# How does the slope of an overlap integral fix a tight-binding hopping, and its change under strain?

**Question.** I have a flat honeycomb sheet with one $p_\pi$ orbital per site, as in the $\pi$ model of graphene. I want the resonance integral $\beta$ as a function of bond length, so that I can strain the sheet. I was given the Linderberg relation

$$\beta_{\mu\nu}=\frac{\hbar^2}{m_e}\,\frac1R\,\frac{dS_{\mu\nu}}{dR},$$

where $S_{\mu\nu}$ is the overlap of two orbitals a distance $R$ apart. Why should an energy follow from an overlap, with no potential in the formula? What does it have to do with length and velocity transition moments? And what does it give for a stretched sheet?

---

## Answer

The potential drops out because it commutes with position. The relation comes from demanding that the model's matrices for energy, position and momentum obey the same commutator as the operators.

### Premises

1. The one-electron Hamiltonian is $H=\mathbf p^2/2m_e+V(\mathbf r)$, with a local potential $V$.
2. Each site $\mu$ of a finite planar sheet carries one real, normalised orbital $\chi_\mu(\mathbf r)=\chi(\mathbf r-\mathbf R_\mu)$. All have the same form: either $s$, or $p_\pi$ with its axis along the sheet normal $z$.
3. The basis is symmetrically orthogonalised. Off-diagonal overlaps and momentum elements count as first-order quantities, and first order is kept.
4. The commutator relation below is required to hold between the matrices of the model.

The sign convention is $\beta_{\mu\nu}=H_{\mu\nu}$ for $\mu\ne\nu$ in the orthogonalised basis.

### Step 1: the operator relation

Since $[V,\mathbf r]=0$ and $[\mathbf p^2,\mathbf r]=-2i\hbar\,\mathbf p$,

$$[H,\mathbf r]=-\frac{i\hbar}{m_e}\mathbf p
\quad\Longrightarrow\quad
\mathbf p=\frac{i m_e}{\hbar}[H,\mathbf r].$$

Let $P$ project onto the span of the basis, and let $Q=1-P$. Inserting $P+Q=1$ between the factors gives

$$P[H,\mathbf r]P=[PHP,\,P\mathbf rP]+PHQ\,\mathbf rP-P\mathbf r\,QHP .$$

The last two terms are paths through states outside the basis. Premise 4 sets their sum to zero, so it is a condition on the model, and it is what determines $\beta$.

### Step 2: position is diagonal

Write the overlap matrix as $1+s$, with $s_{\mu\mu}=0$. About the midpoint of two sites, the product $\chi_\mu\chi_\nu$ is even under inversion, for $s$ and for $p_\pi$ orbitals alike. Hence

$$\langle\chi_\mu|\mathbf r|\chi_\nu\rangle=\tfrac12(\mathbf R_\mu+\mathbf R_\nu)\,s_{\mu\nu}\quad(\mu\neq\nu),
\qquad
\langle\chi_\mu|\mathbf r|\chi_\mu\rangle=\mathbf R_\mu .$$

Orthogonalisation multiplies a matrix on both sides by $(1+s)^{-1/2}=1-\tfrac12 s+O(s^2)$. To first order, the off-diagonal position element becomes

$$\tfrac12(\mathbf R_\mu+\mathbf R_\nu)s_{\mu\nu}-\tfrac12\left(s_{\mu\nu}\mathbf R_\nu+\mathbf R_\mu s_{\mu\nu}\right)=0 .$$

So $\mathbf r_{\mu\nu}=\mathbf R_\mu\delta_{\mu\nu}$ to this order.

### Step 3: momentum is an overlap slope

A real orbital has $\langle\chi_\mu|\mathbf p|\chi_\mu\rangle=0$, so the corrections from orthogonalisation are products of at least two first-order quantities. To first order the momentum element keeps its original value. Because $\chi_\nu$ depends on $\mathbf r-\mathbf R_\nu$, we have $\nabla\chi_\nu=-\nabla_{\mathbf R_\nu}\chi_\nu$, and

$$\mathbf p_{\mu\nu}=-i\hbar\int\chi_\mu\nabla\chi_\nu\,d^3r
=i\hbar\,\nabla_{\mathbf R_\nu}S_{\mu\nu}
=i\hbar\,\frac{\mathbf R_\nu-\mathbf R_\mu}{R}\,\frac{dS_{\mu\nu}}{dR},$$

with $R=|\mathbf R_\nu-\mathbf R_\mu|$. The last form uses two facts. For displacements in the plane, $S_{\mu\nu}$ depends on $R$ alone. The component along $z$ vanishes because $\chi_\mu\,\partial_z\chi_\nu$ is odd in $z$.

### Step 4: equate the two

With diagonal position, the required relation reads, element by element,

$$\mathbf p_{\mu\nu}=\frac{i m_e}{\hbar}\,\beta_{\mu\nu}\,(\mathbf R_\nu-\mathbf R_\mu).$$

Comparing with Step 3, the vector $\mathbf R_\nu-\mathbf R_\mu$ appears on both sides, and its coefficients give

$$\boxed{\;\beta_{\mu\nu}=\frac{\hbar^2}{m_e}\,\frac1R\,\frac{dS_{\mu\nu}}{dR}\;}$$

An overlap that falls with distance therefore gives a negative $\beta$.

### Length and velocity moments

Let $H\mathbf c_a=E_a\mathbf c_a$ in the model basis. Taking the matrix relation between two eigenvectors gives

$$\mathbf p_{ab}=\frac{i m_e}{\hbar}(E_a-E_b)\,\mathbf r_{ab}.$$

For $E_a\neq E_b$, the velocity expression $\hbar\,\mathbf p_{ab}/[i m_e(E_a-E_b)]$ thus equals the length moment $\mathbf r_{ab}$. The relation holds pair by pair, so if distant pairs are dropped from $H$, the equality survives provided the same pairs are dropped from $\mathbf p$.

### Step 5: Slater $2p_\pi$ orbitals

Take $\chi=\sqrt{\zeta^5/\pi}\;z\,e^{-\zeta r}$ and set $\rho=\zeta R$. With $r_\mu$ and $r_\nu$ the distances to the two sites, use

$$\xi=\frac{r_\mu+r_\nu}{R},\qquad \eta=\frac{r_\mu-r_\nu}{R},$$

and the azimuth $\varphi$ about the bond, measured from the $z$ direction. Then

$$z^2=\tfrac{R^2}{4}(\xi^2-1)(1-\eta^2)\cos^2\varphi,\qquad
d^3r=\tfrac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .$$

The azimuthal integral gives $\pi$, and the integral of $(1-\eta^2)(\xi^2-\eta^2)$ over $\eta$ from $-1$ to $1$ gives $\tfrac{4}{15}(5\xi^2-1)$. What remains is

$$S=\frac{\rho^5}{120}\int_1^\infty(\xi^2-1)(5\xi^2-1)e^{-\rho\xi}\,d\xi
=e^{-\rho}\left(1+\rho+\tfrac25\rho^2+\tfrac1{15}\rho^3\right).$$

Differentiating,

$$\frac{dS}{d\rho}=-\frac{\rho}{15}\,e^{-\rho}(3+3\rho+\rho^2).$$

Since $\frac1R\frac{dS}{dR}=\frac{\zeta^2}{\rho}\frac{dS}{d\rho}$, the boxed relation becomes

$$\beta(R)=-\frac{\hbar^2\zeta^2}{15\,m_e}\,e^{-\rho}(3+3\rho+\rho^2).$$

### Step 6: response to strain

Keep $\zeta$ fixed while the bond length changes. The derivative of $e^{-\rho}(3+3\rho+\rho^2)$ with respect to $\rho$ is $-e^{-\rho}\rho(1+\rho)$, so

$$\gamma\equiv-\frac{d\ln|\beta|}{d\ln R}=\frac{\rho^2(1+\rho)}{3+3\rho+\rho^2}.$$

Now stretch the sheet by a strain $\varepsilon$ along one bond direction, hold its transverse width fixed, and let every atom follow the homogeneous deformation. From the unstrained bond length $R_0$, the bond along the strain and the two oblique bonds acquire the lengths

$$R_1=R_0(1+\varepsilon),\qquad
R_2=R_0\sqrt{\tfrac14(1+\varepsilon)^2+\tfrac34}=R_0\left(1+\tfrac{\varepsilon}{4}+O(\varepsilon^2)\right).$$

With $\beta_0=\beta(R_0)$ and $\gamma$ taken at $R_0$, first order in strain gives

$$\beta_1\simeq\beta_0(1-\gamma\varepsilon),\qquad
\beta_2\simeq\beta_0\left(1-\tfrac14\gamma\varepsilon\right).$$

### Numbers for a stretched model sheet

Take a graphene-like model sheet with an assumed bond length $R_0$ of 1.40 Å and an assumed orbital exponent $\zeta$ of 1.625 $a_0^{-1}$, where $a_0$ is the Bohr radius. Then $\rho_0=\zeta R_0$ is 4.30, and the unstrained sheet has

- $\beta_0$ = -2.237 eV,
- $\gamma$ = 2.85.

For a strain of 2%, the nearest-neighbour values are:

| Bond | Length (Å) | $\beta$ from the full formula (eV) | $\beta$ to first order in strain (eV) |
|---|---|---|---|
| along the strain | 1.4280 | -2.112 | -2.109 |
| oblique (two) | 1.4071 | -2.205 | -2.205 |

All three hoppings weaken, and the one along the strain weakens most. The stretch thus makes the nearest-neighbour hoppings of this model unequal.

Step 6 is plotted here over a wider range of strain, with the full formula beside the first-order result for both kinds of bond, at fixed $R_0$ = 1.40 Å and $\zeta$ = 1.625 $a_0^{-1}$. The hoppings split further apart as the sheet is stretched. Along the strain, the first-order line increasingly overstates the weakening, while for the oblique bonds it stays close to the full curve.

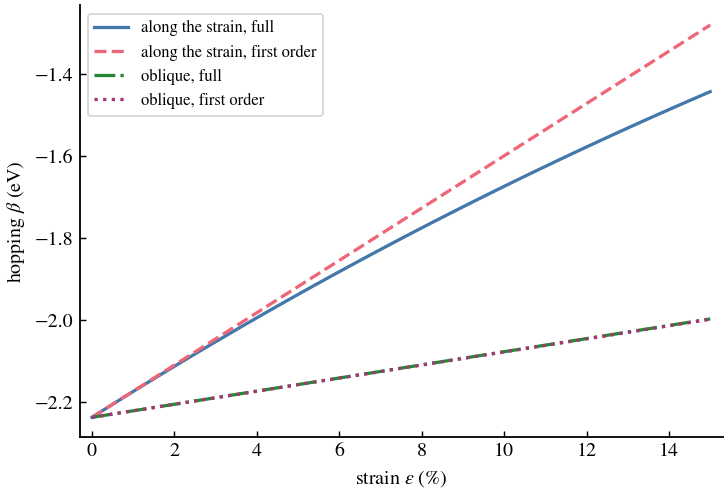

